# The Zuber limit of pool-boiling heat flux

A boiling surface sheds heat by sending vapour upward while liquid comes down to replace it. This guide derives the heat flux $q_{\max}$ at which that counterflow becomes unstable in a model of vapour jets standing on a lattice. At each **Predict**, work out an answer before reading on.

## Premises

The liquid and vapour have densities $\rho_l$ and $\rho_v<\rho_l$. Write $\Delta\rho=\rho_l-\rho_v$ and $\chi=\rho_v/\rho_l$. The surface tension is $\sigma$, the latent heat per unit mass is $h_{fg}$, and the acceleration of gravity is $g$. The heat flux $q$ is the power per unit heater area.

- **P1, fluid.** A pure fluid is saturated at a fixed pressure and has constant properties. Both phases are inviscid and incompressible. Disturbances are small and irrotational, and no mass crosses a disturbed interface.
- **P2, heater.** The heater is horizontal, faces upward and lies under a deep pool with no imposed flow. It is wide compared with the jet spacing, and its edges are left out. In the steady state all its heat turns saturated liquid into saturated vapour.
- **P3, lattice.** The vapour leaves in vertical circular jets on a square lattice of spacing $\lambda$, each of diameter $\lambda/2$. The spacing lies between the neutral wavelength and the fastest-growing wavelength of plane waves on a horizontal interface with deep liquid above deep vapour.
- **P4, jet wall.** The wall of a jet is treated as a flat vertical interface between two deep, uniform streams, with gravity along the wall left out. It carries a single wave. The wavelength is the one at which an axisymmetric ripple of fixed volume leaves the area of a circular jet unchanged to second order in amplitude.
- **P5, limit.** The limiting flux $q_{\max}$ is the flux at which this wave becomes unstable.

A sixth premise, stated in Step 6, picks one spacing from the interval allowed by P3.

## Step 1. From heat flux to velocity

**Predict.** What fraction of the heater area do the jets cover? Does it depend on $\lambda$?

Each lattice cell has area $\lambda^2$ and holds one jet of radius $R=\lambda/4$. The covered fraction is therefore independent of the spacing:

$$f=\frac{\pi R^2}{\lambda^2}=\frac{\pi}{16}.$$

By P2, the mass evaporated per unit time and heater area is $q/h_{fg}$. This mass rises through the fraction $f$, and an equal mass of liquid descends through the fraction $1-f$. With velocities counted positive upward,

$$f\rho_vU_v=\frac{q}{h_{fg}},\qquad (1-f)\rho_lU_l=-\frac{q}{h_{fg}}.$$

The slip velocity across the jet wall, $W=U_v-U_l$, is then

$$W=\frac{q}{f\rho_vh_{fg}}\,(1+b\chi),\qquad b=\frac{f}{1-f}=\frac{\pi}{16-\pi}.\tag{1}$$

Since $W$ is proportional to $q$, a stability bound on the slip is a bound on the heat flux.

## Step 2. Waves on an interface between two streams

One calculation serves both the horizontal interface of P3 and the vertical wall of P4. Put the undisturbed interface at $y=0$, with liquid in $y>0$ and vapour in $y<0$. The phases stream along $x$ at $U_l$ and $U_v$. Let $g_n$ be the component of gravity along $-y$, so that $g_n=g$ for liquid above vapour and $g_n=0$ for a vertical wall.

Displace the interface to

$$y=\eta=aE,\qquad E=e^{i(kx-\omega t)},\qquad k>0,$$

where the real part is understood and $k|a|\ll1$. A wave grows when $\omega$ has a positive imaginary part.

**Predict.** Of surface tension, gravity and slip, which flatten the interface and which amplify the wave?

By P1, the velocity disturbance in each phase is the gradient of a potential that obeys Laplace's equation. The solutions that decay away from the interface are

$$\phi_l=A_le^{-ky}E,\qquad \phi_v=A_ve^{ky}E.$$

Fluid at the interface moves with it. To first order this requires $\partial_y\phi_j=(\partial_t+U_j\partial_x)\eta$ at $y=0$ for each phase $j$, which gives

$$A_l=\frac{i(\omega-kU_l)a}{k},\qquad A_v=-\frac{i(\omega-kU_v)a}{k}.$$

The linearised unsteady Bernoulli equation gives the pressure change at the displaced interface as $p_j'=-\rho_j(\partial_t+U_j\partial_x)\phi_j-\rho_jg_n\eta$. Inserting the potentials,

$$p_l'=-\rho_l\left[\frac{(\omega-kU_l)^2}{k}+g_n\right]\eta,\qquad p_v'=\rho_v\left[\frac{(\omega-kU_v)^2}{k}-g_n\right]\eta.$$

The Young–Laplace law puts the higher pressure on the vapour side where the vapour bulges into the liquid:

$$p_v'-p_l'=-\sigma\,\partial_x^2\eta=\sigma k^2\eta.$$

Substitute the two pressures and multiply by $k/\eta$:

$$\rho_l(\omega-kU_l)^2+\rho_v(\omega-kU_v)^2=\sigma k^3-\Delta\rho\,g_nk.$$

Now complete the square in $\omega$. With the mean velocity $\bar U=(\rho_lU_l+\rho_vU_v)/(\rho_l+\rho_v)$, the result is

$$(\rho_l+\rho_v)(\omega-k\bar U)^2=\sigma k^3-\Delta\rho\,g_nk-\frac{\rho_v}{1+\chi}\,k^2W^2.\tag{2}$$

If the right side is negative, the two roots for $\omega$ are complex conjugates and one of them grows. The signs answer the question: surface tension stabilises, whereas slip and the weight of liquid lying above vapour destabilise.

## Step 3. Taylor waves bound the spacing

For the horizontal interface of P3, set $g_n=g$ and $U_l=U_v=0$. Writing $\omega=is$ makes the amplitude vary as $e^{st}$, and equation (2) becomes

$$s^2=\frac{\Delta\rho\,gk-\sigma k^3}{\rho_l+\rho_v}.$$

**Predict.** Do long or short waves grow? Is the longest wave the fastest?

The gravity term is linear in $k$ and the surface-tension term is cubic, so long waves grow. This is the Rayleigh–Taylor instability. The two terms balance at $k=1/L$, where

$$L=\sqrt{\frac{\sigma}{g\,\Delta\rho}}\tag{3}$$

is the capillary length. The growth rate vanishes both there and as $k\to0$, so its maximum lies between them. Setting $d(s^2)/dk=0$ gives $\Delta\rho\,g=3\sigma k^2$, or $k=1/(\sqrt3\,L)$. The neutral wavelength $\lambda_c$ and the fastest-growing wavelength $\lambda_d$ then bound the spacing, by P3:

$$\lambda_c=2\pi L\;\le\;\lambda\;\le\;\lambda_d=2\pi\sqrt3\,L.\tag{4}$$

## Step 4. The jet radius selects the wave on the wall

On a vertical wall $g_n=0$, and the slip needed to make the right side of (2) negative depends on $k$. A definite threshold thus needs the wavelength specified in P4.

**Predict.** A cylinder is rippled at fixed volume. Does its surface area have to increase?

Give the jet the radius $r(x)=R_0+\epsilon\cos kx$, and let angle brackets denote an average over one wavelength. Fixed volume means $\langle r^2\rangle=R_0^2+\epsilon^2/2=R^2$. To second order in $\epsilon$,

$$R_0=R-\frac{\epsilon^2}{4R}.$$

The area per unit length is $S=2\pi\langle r\sqrt{1+(dr/dx)^2}\rangle$. Expand the root and use $\langle\sin^2kx\rangle=1/2$:

$$S=2\pi\left(R_0+\frac{Rk^2\epsilon^2}{4}\right)=2\pi R+\frac{\pi\epsilon^2}{2R}\,(k^2R^2-1).$$

The area rises for $kR>1$ and falls for $kR<1$. It is unchanged when the wavelength equals the circumference of the jet, so P4 selects

$$k_H=\frac1R=\frac4\lambda.\tag{5}$$

By P4, the circular shape serves to choose this wavenumber, and the force balance remains that of the flat interface.

## Step 5. Helmholtz instability limits the slip

**Predict.** When $\rho_v\ll\rho_l$, which density sets the critical slip?

With $g_n=0$ and $k=k_H$, the right side of (2) changes sign when

$$\sigma k_H^3=\frac{\rho_v}{1+\chi}\,k_H^2W^2.$$

The wave therefore grows, by the Kelvin–Helmholtz instability, when the slip exceeds

$$W_c=\sqrt{\frac{\sigma(1+\chi)}{\rho_vR}}=2\sqrt{\frac{\sigma(1+\chi)}{\rho_v\lambda}}.\tag{6}$$

For $\chi\to0$ the threshold reads $\rho_vW_c^2=\sigma/R$. It is the vapour density that counts: the inertial pressure of the vapour is balanced against a capillary pressure.

## Step 6. Assembling the limit

**Predict.** Combine (1), (3) and (6). With what powers do $\rho_v$ and $\sigma$ enter the flux?

By P5, set $W=W_c$ in (1) and solve for the flux:

$$q_{\max}=\frac{f\rho_vh_{fg}W_c}{1+b\chi}=\frac{\pi}{8}\,h_{fg}\sqrt{\frac{\rho_v\sigma}{\lambda}}\;C(\chi),\qquad C(\chi)=\frac{\sqrt{1+\chi}}{1+b\chi}.$$

Equation (3) gives $\sigma/L=(\sigma g\Delta\rho)^{1/2}$. Writing $\sigma/\lambda=(\sigma/L)(L/\lambda)$ then separates the fluid properties from the geometry:

$$q_{\max}=K\,C(\chi)\,h_{fg}\,\rho_v^{1/2}(\sigma g\Delta\rho)^{1/4},\qquad K=\frac{\pi}{8}\sqrt{\frac{L}{\lambda}}.\tag{7}$$

The power $1/2$ of $\rho_v$ arises because the mass flux carries one factor of $\rho_v$ and the critical slip carries $\rho_v^{-1/2}$. The power $1/4$ of $\sigma$ arises because the slip varies as $(\sigma/\lambda)^{1/2}$ while the spacing varies as $\sigma^{1/2}$.

**Predict.** Do P1 to P5 fix the number $K$?

They confine it to an interval. Inserting the two ends of (4) into (7) gives

$$\frac{\sqrt{2\pi}}{16\cdot3^{1/4}}\;\le\;K\;\le\;\frac{\sqrt{2\pi}}{16},$$

that is, $K$ lies between 0.119 and 0.157. The wider spacing gives the lower flux, because wider jets carry a longer wave, which becomes unstable at a smaller slip. A single coefficient needs one more premise.

- **P6, spacing.** Take $\lambda=9L$.

This choice is allowed by (4), whose ends are 6.28 and 10.9 capillary lengths. It gives $K=(\pi/8)(1/3)=\pi/24$, or 0.131. The ends of the interval for $K$ lie 9.1 % below and 20 % above this value.

Finally, expand the density factor:

$$C(\chi)=1+\left(\frac12-\frac{\pi}{16-\pi}\right)\chi+O(\chi^2).$$

The coefficient of $\chi$ is 0.256, and $C\to1$ as $\chi\to0$. Under P1 to P6, and for $\rho_v\ll\rho_l$, equation (7) becomes the **Zuber limit**:

$$\boxed{\,q_{\max}=\frac{\pi}{24}\,h_{fg}\,\rho_v^{1/2}\left[\sigma g(\rho_l-\rho_v)\right]^{1/4}\,}\tag{8}$$

The grouping of properties is the same for any fixed ratio $\lambda/L$, whereas the coefficient $\pi/24$ rests on P6.

## Numerical illustration: a sealed server tank

A processor in a sealed tank delivers 600 W uniformly through the upward-facing surface of a square plate of side 80 mm. A condenser holds the pressure steady and returns saturated liquid to the pool. Take $g$ = 9.81 m/s².

The coolant is a model dielectric fluid with these assumed properties at the tank pressure:

- liquid density $\rho_l$ = 1500 kg/m³
- vapour density $\rho_v$ = 12 kg/m³
- surface tension $\sigma$ = 0.01 N/m
- latent heat $h_{fg}$ = 90 kJ/kg

The results below belong to this model fluid.

**Predict.** Is the load below the limit? Does the answer survive moving the spacing to either end of the interval (4)?

| Quantity | Obtained from | Value |
|---|---|---|
| Capillary length $L$ | (3) | 0.828 mm |
| Jet spacing $\lambda$ | P6 | 7.45 mm |
| Jet radius $R$ | $\lambda/4$ | 1.86 mm |
| Critical slip $W_c$ | (6) | 0.672 m/s |
| Density ratio $\chi$ | $\rho_v/\rho_l$ | 0.0080 |
| Limiting flux $q_{\max}$ | (8) | 14.2 W/cm² |
| Applied flux $q$ | load divided by plate area | 9.38 W/cm² |

The plate is 10.7 spacings wide, which we take as wide in the sense of P2. Keeping the factor $C(\chi)$ would raise the limit by 0.20 %.

Multiplying $q_{\max}$ by the plate area gives a limiting power of 908 W, so the processor runs at 66 % of the limit. With $C=1$, moving the spacing from $\lambda_d$ to $\lambda_c$ moves the limiting power from 0.826 kW to 1.09 kW. The load is below the lower of these values, so in this model the wave on the jet wall is stable for every spacing that P3 allows.

The limiting flux falls as $\lambda^{-1/2}$ and meets the applied flux of 9.38 W/cm² only at a spacing of 20.6 capillary lengths, well beyond $\lambda_d$. The plot shows equation (7) for the model fluid with $C=1$, continued on both sides of the interval (4). Within that interval the limit drops from 17.0 W/cm² at $\lambda_c$ to 12.9 W/cm² at $\lambda_d$, passing through the Zuber value of 14.2 W/cm² at the spacing of P6.

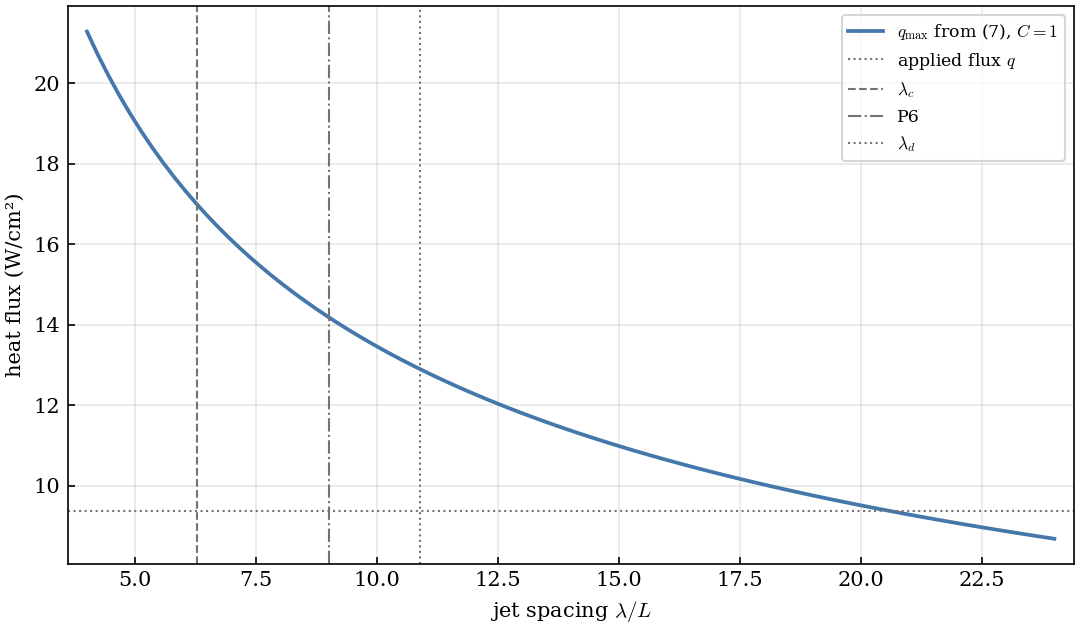

